# Direct logarithmic growth of a chemical oxide

An HF-last silicon wafer starts its storage with a bare surface, and oxide then forms on it. If each added increment of oxide slows further growth by a fixed factor, the thickness follows a logarithm of time. This tutorial derives that law, states when a decade of storage time adds a fixed thickness, and turns the law into a storage limit.

## Premises and conventions

Let $x(t)$ be the oxide volume per unit of nominal wafer area. It has the dimension of a length and is called the thickness. Because it is an area average, it can take any value from zero upwards, including values below the thickness of one atomic layer.

The derivation uses three premises.

1. **Bare start.** The clock starts when the surface is bare and storage begins: $x(0)=0$.
2. **Exponential slowing.** The growth rate depends on the thickness through
$$\frac{dx}{dt}=k\,e^{-x/L},\qquad k>0,\quad L>0. \tag{1}$$
3. **Constant storage conditions.** The parameters $k$ and $L$ do not change during storage.

The parameter $k$ is the growth rate of the bare surface, a length per time. The parameter $L$ is the decay length of the rate: adding a thickness $L$ divides the rate by $e$. More generally, adding a thickness $\delta$ multiplies the rate by $e^{-\delta/L}$, whatever the starting thickness.

The symbol $\ln$ denotes the natural logarithm. A decade of time means an interval from $t$ to $10t$, with $t$ counted from the bare start. The growth is called *direct* logarithmic because the thickness itself, and not its reciprocal, becomes linear in $\ln t$ at late times.

## Step 1: turn the rate law into a linear one

The right side of (1) contains the unknown $x$ in an exponential. This suggests following the quantity

$$y(t)=e^{x(t)/L}.$$

By the chain rule and then by (1),

$$\frac{dy}{dt}=\frac{1}{L}\,e^{x/L}\,\frac{dx}{dt}
=\frac{1}{L}\,e^{x/L}\,k\,e^{-x/L}=\frac{k}{L}. \tag{2}$$

The two exponentials cancel, so $y$ grows at a constant rate.

## Step 2: integrate and apply the bare start

A function with a constant derivative on an interval is linear there. Hence

$$y(t)=y(0)+\frac{k\,t}{L}.$$

The bare start gives $y(0)=e^{0}=1$, and therefore

$$e^{x/L}=1+\frac{k\,t}{L}.$$

For $t\ge 0$ the right side is at least 1, so its logarithm exists and is not negative. Taking the logarithm and multiplying by $L$ gives the growth law

$$\boxed{\,x(t)=L\,\ln\!\left(1+\frac{k\,t}{L}\right)\,} \tag{3}$$

Every differentiable solution that starts from zero must pass through these steps, so there is no second solution. Conversely, differentiating (3) gives

$$\frac{dx}{dt}=\frac{k}{1+kt/L}=k\,e^{-x/L}, \tag{4}$$

which confirms that (3) satisfies the rate law.

## Step 3: identify the time scale

The parameters combine into one characteristic time and one dimensionless time:

$$t_0=\frac{L}{k},\qquad \theta=\frac{t}{t_0}=\frac{k\,t}{L}.$$

The growth law then reads $x=L\ln(1+\theta)$. At $t=t_0$ the thickness is $L\ln 2$, and by (4) the rate has fallen to half its initial value.

To see the early behaviour, note that for $\theta'\ge0$

$$1-\theta'\le\frac{1}{1+\theta'}\le 1.$$

The left inequality follows from $(1-\theta')(1+\theta')=1-\theta'^2\le1$. Integrating from 0 to $\theta$ and multiplying by $L$ gives

$$k\,t-\frac{k^2t^2}{2L}\;\le\; x(t)\;\le\; k\,t. \tag{5}$$

Thus growth starts linearly with slope $k$. The relative error of the estimate $kt$, measured against $kt$ itself, is at most $\theta/2$.

## Step 4: find the growth per decade

Subtract the thickness at $t$ from the thickness at $10t$:

$$\Delta_{10}(t)=x(10t)-x(t)
=L\,\ln\!\left(\frac{1+10\theta}{1+\theta}\right). \tag{6}$$

To compare this with $L\ln10$, write

$$\frac{10(1+\theta)}{1+10\theta}
=\frac{(1+10\theta)+9}{1+10\theta}
=1+\frac{9}{1+10\theta}.$$

It follows that

$$\Delta_{10}(t)=L\ln 10-L\,\ln\!\left(1+\frac{9}{1+10\theta}\right). \tag{7}$$

The subtracted term is positive for every finite $\theta$, decreases as $\theta$ increases, and tends to zero. A decade of storage therefore adds less than $L\ln10$, and the increment approaches that value from below:

$$\lim_{t\to\infty}\Delta_{10}(t)=L\,\ln 10. \tag{8}$$

The rate law explains this value. Adding a thickness $L\ln10$ multiplies the rate by $e^{-\ln10}=1/10$. At late times the next increment of the same size therefore needs ten times as long.

There is also a form that holds from the first moment. Since $1+\theta=(t+t_0)/t_0$, two times $t_1$ and $t_2$ satisfy

$$x(t_2)-x(t_1)=L\,\ln\!\left(\frac{t_2+t_0}{t_1+t_0}\right). \tag{9}$$

A tenfold increase of the shifted time $t+t_0$ adds $L\ln10$ at any stage. The shortfall in (7) arises because a decade of $t$ is less than a decade of $t+t_0$.

## Step 5: say how late is late

Let $\varepsilon$, with $0<\varepsilon<1$, be the largest acceptable shortfall as a fraction of $L\ln10$. From (7), the condition is

$$\ln\!\left(1+\frac{9}{1+10\theta}\right)\le\varepsilon\ln10.$$

Exponentiating both sides preserves the inequality:

$$1+\frac{9}{1+10\theta}\le10^{\varepsilon}
\quad\Longleftrightarrow\quad
1+10\theta\ge\frac{9}{10^{\varepsilon}-1}.$$

Solving for $\theta$ and multiplying by $t_0$ gives

$$t\;\ge\;t_\varepsilon=\frac{L}{k}\,
\frac{10-10^{\varepsilon}}{10\,(10^{\varepsilon}-1)}. \tag{10}$$

Here $t$ is the **start** of the decade. A decade that begins at or after $t_\varepsilon$ meets the tolerance.

## Step 6: read the parameters from the late line

Separate the growth law into a straight line in $\ln t$ and a remainder. For $t>0$,

$$x(t)=L\,\ln\!\left(\frac{t}{t_0}\right)+L\,\ln\!\left(1+\frac{t_0}{t}\right). \tag{11}$$

The remainder is positive and tends to zero as $t$ increases. The late data of the model therefore approach a line with two readable features:

- Its slope per decade is $L\ln10$, which gives $L$.
- Its extrapolation to zero thickness crosses the time axis at $t_0$, which gives $k=L/t_0$.

The crossing point is a property of the extrapolated line. The actual thickness at $t_0$ is $L\ln2$, as found in Step 3.

The local slope of the full curve follows from (4):

$$\frac{dx}{d\ln t}=t\,\frac{dx}{dt}=L\,\frac{\theta}{1+\theta}. \tag{12}$$

It is smaller than $L$ at every finite time. Fitting a straight line through two points on the curve therefore underestimates $L$, and the error shrinks as both points move to later times.

## Step 7: allow for an oxide already present

Suppose the surface already carries a thickness $x_0>0$ when the clock starts. Step 1 is unchanged, but now $y(0)=e^{x_0/L}$. The result is

$$x(t)=L\,\ln\!\left(e^{x_0/L}+\frac{k\,t}{L}\right). \tag{13}$$

Comparing this with the bare start at the same $t$ gives the difference

$$L\,\ln\!\left(\frac{e^{x_0/L}+\theta}{1+\theta}\right)
=L\,\ln\!\left(1+\frac{e^{x_0/L}-1}{1+\theta}\right).$$

At $t=0$ the difference is $x_0$. It then decreases towards zero, because the surface with more oxide grows more slowly. The initial oxide changes the early curve but leaves the limiting growth per decade at $L\ln10$.

## Step 8: convert a thickness limit into a storage limit

If a process accepts at most a thickness $x_{\max}$, the bare-start law can be solved for time:

$$t_{\max}=\frac{L}{k}\left(e^{x_{\max}/L}-1\right). \tag{14}$$

Since $x(t)$ increases with time, storage up to $t_{\max}$ satisfies the limit and longer storage violates it.

The two parameters act differently. At fixed $L$ and $x_{\max}$, halving $k$ doubles the permitted time. Raising the limit by $\delta$ at fixed $k$ and $L$ multiplies $t_{\max}+t_0$ by $e^{\delta/L}$.

## Numerical illustration: HF-last Si(100) in cleanroom air

Consider a model HF-last Si(100) wafer stored in cleanroom air under constant conditions. Its surface is bare at $t=0$. The decay length is assumed to be $L=$ 0.15 nm, and the initial growth rate is assumed to be $k=$ 0.02 nm per hour. The results below belong to this model.

The characteristic time is

$$t_0=\frac{L}{k},\quad\text{which equals}$$

7.50 h. Equation (3) gives the thickness at four storage times, and differences between successive rows give the growth per decade.

| Storage time (h) | Thickness (nm) | Added since previous row (nm) |
|---:|---:|---:|
| 1 | 0.0188 | — |
| 10 | 0.127 | 0.108 |
| 100 | 0.399 | 0.272 |
| 1000 | 0.735 | 0.336 |

The limiting increment $L\ln10$ is 0.345 nm. The three increments in the table rise towards it and stay below it, as (7) requires.

Step 6 separates the growth law into a straight line in $\ln t$ and a positive remainder; the full law and this late line are plotted against storage time for $L=$ 0.15 nm and $k=$ 0.02 nm per hour. The line crosses zero thickness at $t_0=$ 7.50 h, where the full law already gives 0.104 nm. The full curve stays above the line and approaches it at later times.

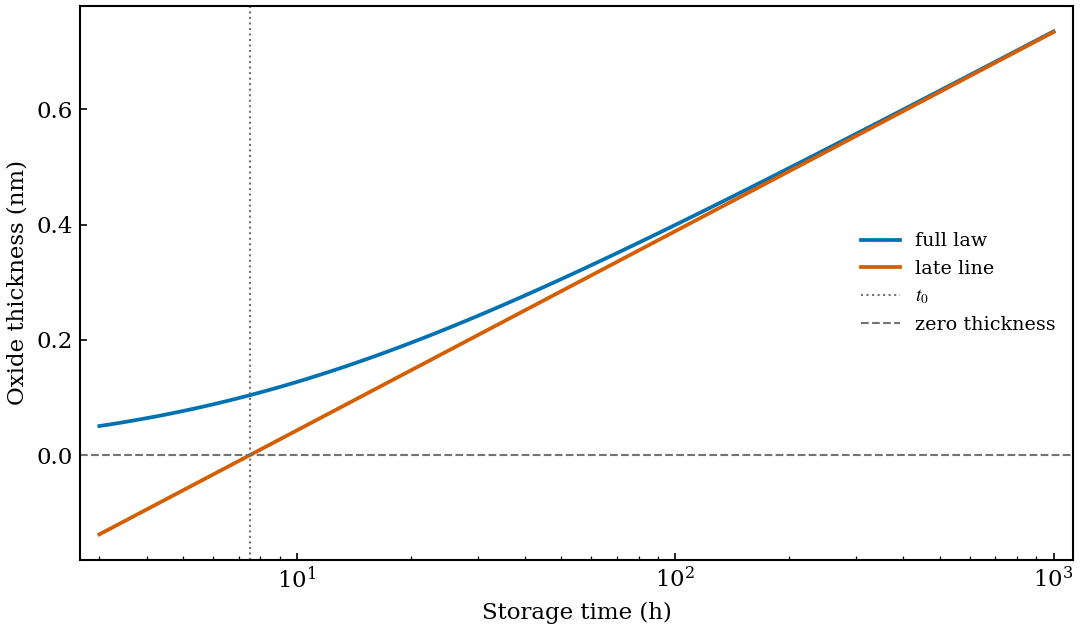

For a tolerance $\varepsilon=$ 0.05, equation (10) gives $t_\varepsilon=$ 54.6 h. The last decade in the table starts after this time, so its increment meets the tolerance. The first decade starts before $t_0$, while growth is still leaving its linear stage, and adds less.

Now let the next process accept at most 0.1 nm of oxide. Equation (14) gives a maximum storage time of 7.11 h. If the limit is doubled, the same equation gives 21.0 h. The permitted time more than doubles because the second half of the oxide grows more slowly than the first.